# Viscous decay, free flight and the range between

In a crystal, heat is carried by phonons. Take a model gas of them, all with the same speed $v$, and give it a small sideways drift $u_x = u_0\cos ky$: stripes of gas drift in the $+x$ and $-x$ directions by turns. The phonons collide only with one another, and the collisions conserve their total momentum. The stripes can therefore fade only as $x$-momentum is carried along $y$ from one stripe to the next. How much of the wave is left depends on how long a phonon keeps its direction. Call that time $\tau_s$, the stress relaxation time. The figure shows the fraction left, $A$, at one fixed moment, $t = 2/(kv)$, from a relaxation equation with a single $\tau_s$ and from two simpler laws.

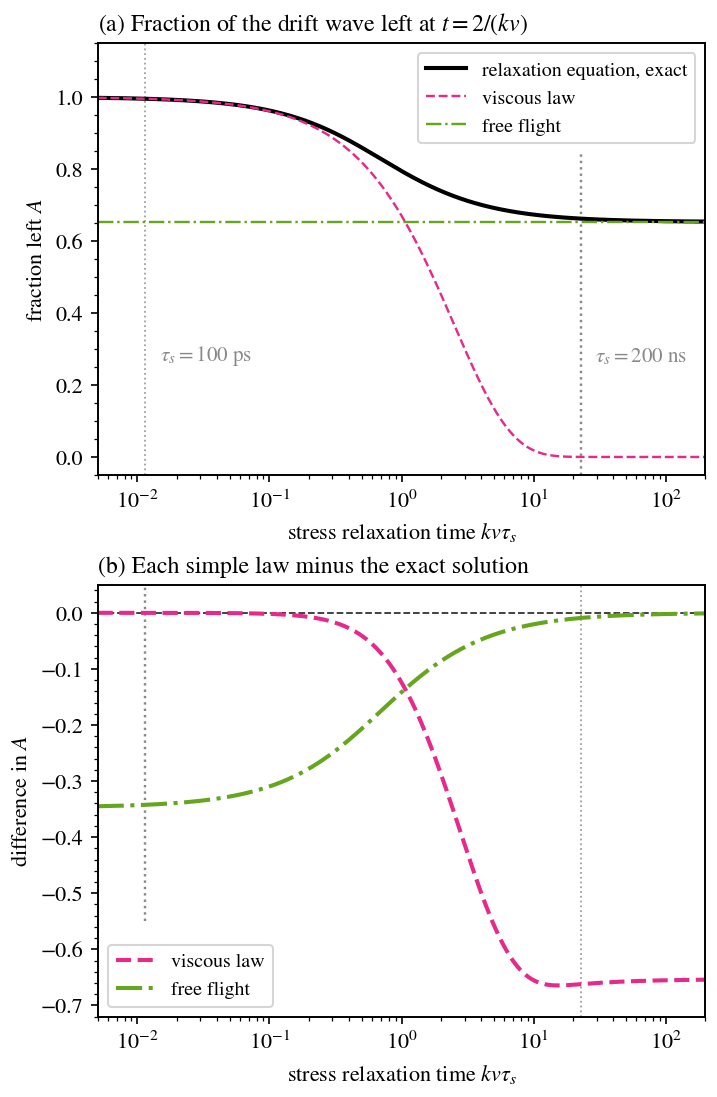

**Step 1: fading is displacement.** Follow a parcel of $x$-momentum. It is never lost, only moved, by some distance $\Delta y$. Averaged over all parcels, the cosine wave shrinks by

$$A = \langle\cos(k\,\Delta y)\rangle \approx e^{-k^2\langle\Delta y^2\rangle/2}.$$

The last form is an approximation, good enough here to within a few hundredths. Everything now hangs on the mean square displacement.

**Step 2: nobody turns.** A phonon whose direction has the component $\mu$ along $y$ travels $\Delta y = v\mu t$. Phonons running straight along $y$ carry no $x$-momentum, so the average must be weighted by $1-\mu^2$. This gives $\langle\mu^2\rangle = 1/5$, and

$$\langle\Delta y^2\rangle = \frac{v^2t^2}{5}.$$

With $kvt = 2$, the estimate is $A\approx e^{-0.4} = 0.67$. The green line in panel (a), which averages the cosine itself, lies slightly lower. It is flat because $\tau_s$ never entered.

**Step 3: everybody turns often.** If collisions redraw the directions many times, handing on all the $x$-momentum each time, the parcels make a random walk, and the mean square displacement grows in proportion to time:

$$\langle\Delta y^2\rangle = \frac{2v^2\tau_s t}{5},\qquad A = e^{-2kv\tau_s/5}.$$

This is the viscous law, the magenta curve. Longer straight stretches carry momentum farther, so it falls as $\tau_s$ grows.

Set the two displacements equal and you get $\tau_s = t/2$, or $kv\tau_s = 1$. Look there in panel (a): the magenta and green curves cross almost exactly at that place. To the right of it, the viscous law moves momentum farther than straight flight could. At $kv\tau_s = 10$ it implies a root-mean-square displacement of $2.8/k$, although no phonon can have gone farther than $vt = 2/k$. The magenta plunge towards zero is a random walk that has outrun its walkers.

**Step 4: some turn.** Let a parcel forget its direction at the rate $1/\tau_s$. Then

$$\langle\Delta y^2\rangle = \frac{2v^2}{5}\left[\tau_s t-\tau_s^2\left(1-e^{-t/\tau_s}\right)\right].$$

At $kv\tau_s = 1$, where $t = 2\tau_s$, the exponent in step 1 becomes $(2-0.865)/5 = 0.227$, so $A\approx 0.80$. Check this against the black curve above $10^0$.

The formula also explains the signs in panel (b). Its displacement is smaller than that of either simple law: turns shorten the free flight, and the random-walk law overcounts the first stretch, before directions have been forgotten. Both laws therefore remove too much of the wave, and both difference curves stay below zero.

**Step 5: which one to use?** Start at $kv\tau_s=1$ in panel (b) and go a factor of ten each way. On the left, the magenta error has vanished into the zero line. On the right, the green error can still be seen. The reason is the order of the correction:

- For short $\tau_s$, the viscous decay is itself proportional to $\tau_s$, and the overcounted first stretch is a fraction of order $\tau_s/t$ of it. The error shrinks as $\tau_s^2$.
- For long $\tau_s$, free flight is spoiled by the few phonons that turn once, a fraction of about $t/\tau_s$. The error shrinks only as $1/\tau_s$.

So each option has its place. The viscous law is best on the left, where one exponential does the job. Free flight is best on the far right, where you need not even know $\tau_s$. Between them, solve the relaxation equation. The depth at which the two curves cross in panel (b) is the largest error you risk by always picking the better simple law.

**Step 6: where does a given gas sit?** The dotted lines belong to a wave 1 mm long, with $v$ roughly that of longitudinal phonons in diamond. Suppose each phonon collides once per 100 ps. If every collision scrambled directions, the left line would apply. But when frequency is strictly proportional to wave number and there is only one branch, energy and momentum conservation allow three phonons to meet only along a common line. Such collisions turn nobody. Allowing for the small energy blur of a finite lifetime, a model estimate gives $\tau_s\approx200$ ns, the right line.

Real diamond has slower branches too, which permit wide-angle collisions and can pull $\tau_s$ back to the left. Isotopes and defects also turn phonons, but they take momentum out of the gas: even a uniform drift then dies, and none of the three curves applies. As long as the gas keeps its momentum, choose a law by counting the turns, not the collisions.